# Stress of a nonlocal van der Waals functional: the core density under strain

## Energy, density and strain

The nonlocal correlation energy of a periodic cell of volume $\Omega$ is taken in the factorised form

$$E=\frac12\sum_{ab}\int_\Omega d^3r\int d^3r'\,\theta_a(\mathbf r)\,\phi_{ab}(|\mathbf r-\mathbf r'|)\,\theta_b(\mathbf r')=\frac{\Omega}{2}\sum_{ab\mathbf G}\tilde\theta_a^*(\mathbf G)\,\tilde\phi_{ab}(G)\,\tilde\theta_b(\mathbf G).\tag{1}$$

Each channel function $\theta_a(n,g)$ depends smoothly on the local electron number density $n$ and on $g=|\nabla n|$, with $\partial\theta_a/\partial g=0$ at $g=0$. The kernels $\phi_{ab}$ are real, symmetric in $a$ and $b$, and fixed functions of distance with differentiable transforms.

For a periodic function, $\tilde f(\mathbf G)=\Omega^{-1}\int_\Omega f\,e^{-i\mathbf G\cdot\mathbf r}d^3r$. For an isolated function such as a kernel, the transform is the integral over all space without the prefactor. We write $G=|\mathbf G|$, and a prime on a function denotes its derivative. The last sum in (1) runs over the reciprocal lattice, or over a subset with fixed integer indices that contains $-\mathbf G$ along with $\mathbf G$.

The setting is a plane-wave calculation with norm-conserving pseudopotentials and a nonlinear core correction. The density entering (1) is the valence density plus a core density,

$$n=n_v+n_c,\qquad n_c(\mathbf r)=\sum_s\rho_s(|\mathbf r-\boldsymbol\tau_s|),\tag{2}$$

where $\rho_s$ is a fixed, localised spherical profile on the atom at $\boldsymbol\tau_s$.

Define the fields $u_a$ by $\tilde u_a(\mathbf G)=\sum_b\tilde\phi_{ab}(G)\tilde\theta_b(\mathbf G)$. In a fixed cell, (1) gives $\delta E=\int_\Omega\sum_a u_a\,\delta\theta_a\,d^3r$. An integration by parts turns this into $\int_\Omega v\,\delta n\,d^3r$, with the nonlocal potential

$$v=\sum_a u_a\frac{\partial\theta_a}{\partial n}-\nabla\cdot\left(\sum_a u_a\frac{\partial\theta_a}{\partial g}\frac{\nabla n}{g}\right).\tag{3}$$

A small symmetric strain maps $\mathbf r$ to $(1+\epsilon)\mathbf r$ and keeps the atoms at fixed fractional coordinates. The self-consistent total energy is stationary in the plane-wave coefficients, whose orthonormality does not involve the strain. By the Hellmann–Feynman theorem, the coefficients are therefore held fixed in the strain derivative. The contributions of $E$ to the stress, pressure and bulk modulus are

$$\sigma_{ij}=\frac{S_{ij}}{\Omega},\qquad S_{ij}=\frac{\partial E}{\partial\epsilon_{ij}},\qquad P=-\frac{S_{kk}}{3\Omega},\qquad B=-\Omega\frac{dP}{d\Omega}.$$

Repeated Cartesian indices are summed, and a positive pressure pushes the cell outward. Under strain, $\delta f$ denotes the first-order change of $f$ at fixed fractional coordinates.

## Two model crystals

Both models have the rock-salt primitive cell, with lattice constant $L$, volume $\Omega=L^3/4$ and one cation. The NaCl model uses $L=$ 5.64 Å, a compiled value at 300 K (Wikipedia). The MgO model uses an assumed $L=$ 4.2 Å. The remaining parameters are assumed and are the same in both models.

- **Valence.** Each cell holds $N_v=$ 8 electrons, spread uniformly at every volume.
- **Core.** Each cation carries $\rho(x)=\dfrac{315\,Q}{64\pi r_c^3}\left(1-x^2/r_c^2\right)^3$ at distances $x<r_c$, and zero beyond. It contains $Q=$ 2 electrons within $r_c=$ 1 Å. The anions carry no core density.
- **Channel.** There is one channel, $\theta=\sqrt n/(1+\ell^2g^2/n^2)$, with $\ell=$ 0.2 Å.
- **Kernel.** The kernel $\phi(r)=-8wd^3/[\pi^2(r^2+d^2)^3]$ has an attractive $r^{-6}$ tail and the transform $\tilde\phi(G)=-2w(1+Gd)e^{-Gd}$. Its parameters are $w=$ 0.1 eV and $d=$ 2.5 Å.
- **Reciprocal vectors.** The sum in (1) contains $\mathbf G=0$ and the eight $\{111\}$ vectors, of length $G_1=2\pi\sqrt3/L$.

The cores do not overlap, because $2r_c<L/\sqrt2$. With the origin on a cation, each Fourier coefficient reduces to a radial integral:

$$\tilde\theta(G)=\sqrt{n_v}\,\delta_{G0}+\frac{4\pi}{\Omega}\int_0^{r_c}x^2\left[\theta(n_v+\rho,-\rho')-\sqrt{n_v}\right]\frac{\sin Gx}{Gx}\,dx.$$

The energy is then

$$E=\frac{\Omega}{2}\left[\tilde\phi(0)\,\tilde\theta(0)^2+8\,\tilde\phi(G_1)\,\tilde\theta(G_1)^2\right].\tag{4}$$

Every pressure and modulus computed from (4) belongs to these models, not to the real crystals.

## A wrong attempt

**The derivation in this section is wrong. One of its lines fails for the density (2).**

**Step 1: geometry.** The phases $\mathbf G\cdot\mathbf r$ do not change under strain, so reciprocal vectors and gradients transform with $(1+\epsilon)^{-1}$. To first order,

$$\delta\Omega=\Omega\,\epsilon_{kk},\qquad \delta G=-\epsilon_{ij}\frac{G_iG_j}{G},\qquad \partial_i\to\partial_i-\epsilon_{ij}\partial_j.$$

The vector $\mathbf G=0$ stays zero and is omitted from sums containing $G_iG_j/G$.

**Step 2: the gradient.** The modulus $g$ changes through the density and through the gradient operator:

$$\delta g=\frac{\nabla n\cdot\nabla\delta n}{g}-\epsilon_{ij}\frac{\partial_in\,\partial_jn}{g}.$$

**Step 3: the energy.** Strain enters the Fourier form of (1) in three places: the prefactor $\Omega$, the coefficients $\tilde\theta_a$ and the argument of the kernel. Hence

$$\delta E=\epsilon_{kk}E+\int_\Omega\sum_a u_a\left(\frac{\partial\theta_a}{\partial n}\delta n+\frac{\partial\theta_a}{\partial g}\delta g\right)d^3r+\frac\Omega2\sum_{ab\mathbf G}\tilde\theta_a^*\tilde\theta_b\,\tilde\phi_{ab}'\,\delta G.$$

Insert Steps 1 and 2 and integrate the $\nabla\delta n$ term by parts. The terms in $\delta n$ combine into the potential (3):

$$\delta E=\epsilon_{kk}E+\int_\Omega v\,\delta n\,d^3r+\epsilon_{ij}\left(S^{\rm grad}_{ij}+S^{\rm ker}_{ij}\right),\tag{5}$$

where

$$S^{\rm grad}_{ij}=-\int_\Omega\sum_a u_a\frac{\partial\theta_a}{\partial g}\frac{\partial_in\,\partial_jn}{g}\,d^3r,\qquad S^{\rm ker}_{ij}=-\frac\Omega2\sum_{ab\mathbf G}\tilde\theta_a^*\tilde\theta_b\,\tilde\phi_{ab}'(G)\frac{G_iG_j}{G}.\tag{6}$$

**Step 4: the density.** The cell keeps its electrons, so the attempt dilutes the density in proportion to the volume:

$$\delta n=-\epsilon_{kk}\,n.\qquad\text{(wrong)}\tag{7}$$

**Step 5: the answer.** Substituting (7) into (5) gives

$$S^{\rm w}_{ij}=\delta_{ij}\left(E-\int_\Omega nv\,d^3r\right)+S^{\rm grad}_{ij}+S^{\rm ker}_{ij}.\qquad\text{(wrong)}\tag{8}$$

Call the resulting pressure $P^{\rm w}$ and the modulus $B^{\rm w}$. Volume derivatives are taken as central differences between $\Omega(1+h)$ and $\Omega(1-h)$, with $h=$ 0.002. The wrong nonlocal contribution to the bulk modulus comes out as 0.189 GPa for the NaCl model and 0.599 GPa for the MgO model.

## The symptom

The energy supplies a test that needs no stress formula. Rebuild the density from (2) at the volumes $\Omega(1\pm h)$, evaluate the energies $E_\pm$ from (4), and form

$$P^{E}=-\frac{E_+-E_-}{2h\Omega},\qquad B^{E}=\frac{E_+-2E+E_-}{h^2\Omega}.$$

A correct stress has to reproduce these values as $h\to0$. Equation (8) gives different ones:

| Nonlocal contribution (GPa) | NaCl model | MgO model |
|---|---|---|
| $P^{\rm w}$, from (8) | 0.118 | 0.442 |
| $P^{E}$, from the energy slope | −0.0125 | −0.202 |
| $B^{\rm w}$, from the slope of $P^{\rm w}$ | 0.189 | 0.599 |
| $B^{E}$, from the energy curvature | −0.0559 | −0.476 |

One functional has produced two bulk moduli, one from pressures and one from energies.

Switching off the core removes the mismatch. For $Q=0$ the density is uniform and (4) gives $E=-wN_v$ at every volume, so the pressure is zero. In that case $v=-w$, so $\int_\Omega nv\,d^3r=E$, and both terms in (6) vanish. Equation (8) then gives zero as well.

## The faulty line

The fault is (7). Steps 1 to 3 made no assumption about $\delta n$, so (5) and (6) stand.

At fixed plane-wave coefficients, each orbital is $\Omega^{-1/2}$ times a fixed function of the fractional coordinates. The valence density therefore obeys $\delta n_v=-\epsilon_{kk}n_v$. Line (7) forgets that $n$ also contains the core density, which is built from fixed profiles and not from these orbitals.

Under a dilation of all lengths by a factor $\lambda$, line (7) replaces $\rho(x)$ by $\lambda^{-3}\rho(x/\lambda)$. The core swells to a radius $\lambda r_c$, whereas the energy is evaluated with the radius $r_c$ at every volume. Equation (8) thus differentiates along a different path from the one the calculation follows.

Counting electrons does not expose the slip, since the swollen core still holds $Q$ electrons. A symmetry check does not expose it either: cubic symmetry makes both the right and the wrong tensor proportional to $\delta_{ij}$.

## The mended derivation

Let $\mathbf x=\mathbf r-\boldsymbol\tau_s$ be the position relative to atom $s$. At fixed fractional coordinates $\mathbf x$ becomes $(1+\epsilon)\mathbf x$ while the function $\rho_s$ stays the same. Therefore

$$\delta\rho_s=\epsilon_{ij}\,x_i\,\partial_j\rho_s=-\epsilon_{kk}\,\rho_s+\epsilon_{ij}\,\partial_j(x_i\rho_s).$$

Adding the valence part gives the replacement for (7):

$$\delta n=-\epsilon_{kk}\,n+\epsilon_{ij}\sum_s\partial_j(x_i\rho_s).\tag{9}$$

The new term is a divergence, so it carries no net charge. It moves core charge back to where the rigid profile has it. Substituting (9) into (5) gives the full result:

$$\boxed{\;\frac{\partial E}{\partial\epsilon_{ij}}=\delta_{ij}\left(E-\int_\Omega nv\,d^3r\right)+S^{\rm grad}_{ij}+S^{\rm ker}_{ij}+S^{\rm core}_{ij}\;}\tag{10}$$

Here $n$ is the total density, including the core, in every term. Because $v$ is periodic, the integral over one cell of all cores equals the integral over all space of one cell's cores:

$$S^{\rm core}_{ij}=\sum_{s\in\rm cell}\int v(\boldsymbol\tau_s+\mathbf x)\,\partial_j(x_i\rho_s)\,d^3x=-\sum_{s\in\rm cell}\int\rho_s\,x_i\,\partial_jv\,d^3x.\tag{11}$$

The reciprocal-space form follows from $\tilde n_c(\mathbf G)=\Omega^{-1}\sum_{s\in\rm cell}e^{-i\mathbf G\cdot\boldsymbol\tau_s}\tilde\rho_s(G)$. The factor $\Omega^{-1}$ supplies the dilution already counted, and the phases do not change. The form factor changes by $\tilde\rho_s'\,\delta G$, so Parseval's theorem gives

$$S^{\rm core}_{ij}=-\sum_{\mathbf G\ne0}\tilde v^*(\mathbf G)\sum_{s\in\rm cell}e^{-i\mathbf G\cdot\boldsymbol\tau_s}\,\tilde\rho_s'(G)\,\frac{G_iG_j}{G},\tag{12}$$

with the sum running over the whole reciprocal lattice.

Equation (10) holds for an energy of the form (1), norm-conserving orbitals, fixed integer indices in the basis and rigid spherical cores. Three consequences follow.

- Without a core density, $S^{\rm core}_{ij}=0$ and (8) is correct.
- By (11), a potential that is constant across a core contributes nothing to $S^{\rm core}_{ij}$. The error is set by the variation of $v$ inside the core.
- The term $S^{\rm ker}_{ij}$ has no analogue in a generalised gradient approximation (GGA). A contact kernel, proportional to $\delta(\mathbf r-\mathbf r')$, reduces (1) to the GGA form, a single integral over a function of $n$ and $g$. Its transform is constant, so $\tilde\phi'_{ab}=0$.

## The size of the error

Subtracting (10) from (8) gives the errors in pressure and bulk modulus at a given volume:

$$\Delta P=P^{\rm w}-P=\frac{S^{\rm core}_{kk}}{3\Omega},\qquad \Delta B=B^{\rm w}-B=-\Omega\frac{d\,\Delta P}{d\Omega}.\tag{13}$$

In the models, $\partial_k(x_k\rho)=3\rho+x\rho'\equiv\eta(x)$. Since $g=-\rho'$, a density change $\eta$ changes $g$ by $-\eta'$. Undoing the integration by parts in (3) turns the trace of (11) into

$$S^{\rm core}_{kk}=4\pi\int_0^{r_c}x^2\,\bar u(x)\left(\frac{\partial\theta}{\partial n}\,\eta-\frac{\partial\theta}{\partial g}\,\eta'\right)dx,$$

where the angular average of $u$ about a cation is

$$\bar u(x)=\tilde\phi(0)\tilde\theta(0)+8\,\tilde\phi(G_1)\tilde\theta(G_1)\frac{\sin G_1x}{G_1x}.$$

| Quantity (GPa) | NaCl model | MgO model |
|---|---|---|
| $\Delta P$ | 0.131 | 0.645 |
| $\Delta B$ | 0.245 | 1.07 |
| Mended $P$, from (10) | −0.0125 | −0.202 |
| Mended $B$, from the slope of $P$ | −0.0559 | −0.476 |

The mended values match $P^E$ and $B^E$ to within one part in a thousand, so the core term accounts for the symptom.

Against the distance $x$ from a cation, the figure shows the change $\delta\rho/e$ of the core density under a dilation $\epsilon_{ij}=e\,\delta_{ij}$ at fixed fractional coordinates, weighted by $4\pi x^2$, for the core of both models ($Q=$ 2, $r_c=$ 1 Å). Line (7) gives $-3\rho$ and the rigid profile gives $x\rho'$, so the wrong attempt lowers the density too much inside $r_c/\sqrt3$ and too little outside. The two lobes of the forgotten term $\eta$ have equal and opposite areas, which is why it escapes an electron count and enters the stress only through the variation of $v$ across the core.

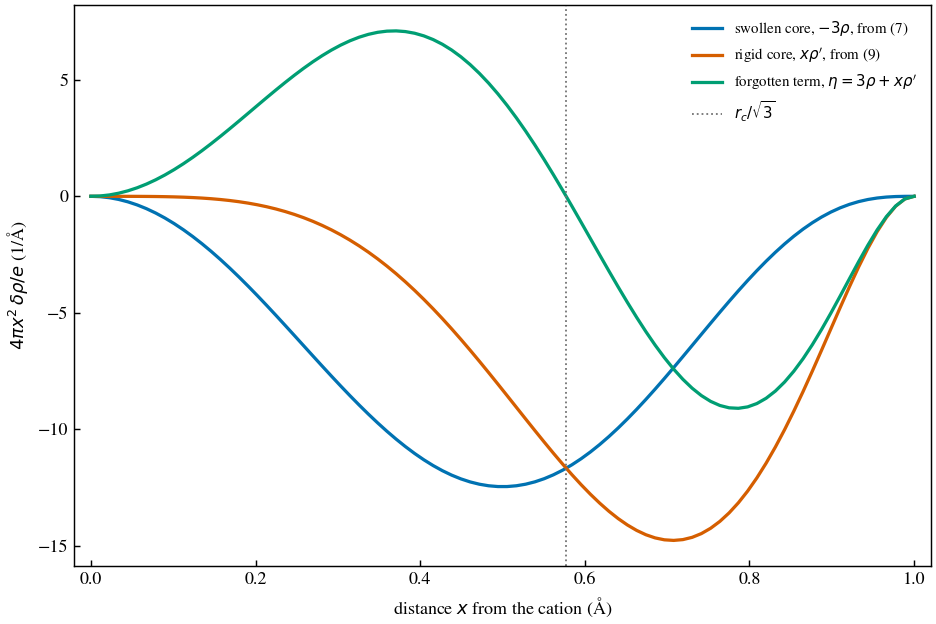

The measured bulk moduli set the scale for these errors. A cubic crystal under the strain $\epsilon_{ij}=e\,\delta_{ij}$ has the normal stress $(C_{11}+2C_{12})e$ and the relative volume change $3e$. Its bulk modulus is therefore $B_{\rm ref}=(C_{11}+2C_{12})/3$. The compiled elastic constants are:

- NaCl: $C_{11}=$ 49.5 GPa and $C_{12}=$ 13.11 GPa (Wang et al. 2016).
- MgO: $C_{11}=$ 306 GPa and $C_{12}=$ 95 GPa (Råsander 2015).

The slip also moves the equilibrium volume. Assume that the correct total pressure of each model vanishes at the stated $L$, with the total modulus $B_{\rm ref}$ and an assumed pressure derivative $B'=dB/dP=$ 4. A relaxation driven by (8) stops where the correct total pressure equals $-\Delta P$. To first order in the error, the lattice constant and the modulus read from the wrong pressure at that point are off by

$$\frac{\Delta L}{L}=\frac{\Delta P}{3B_{\rm ref}},\qquad \Delta B_{\rm relaxed}=\Delta B-B'\,\Delta P.\tag{14}$$

| Quantity | NaCl model | MgO model |
|---|---|---|
| $B_{\rm ref}$, from compiled constants (GPa) | 25.2 | 165 |
| $\Delta B/B_{\rm ref}$ at the correct volume (%) | 0.97 | 0.65 |
| $\Delta L/L$ (%) | 0.17 | 0.13 |
| $\Delta B_{\rm relaxed}$ (GPa) | −0.28 | −1.5 |
| $\Delta B_{\rm relaxed}/B_{\rm ref}$ (%) | −1.1 | −0.91 |

In both models the forgotten core term makes the pressure too high and the relaxed cell too large. The bulk modulus is too high at the correct volume and too low at the wrongly relaxed one, in each case by less than 2% of $B_{\rm ref}$.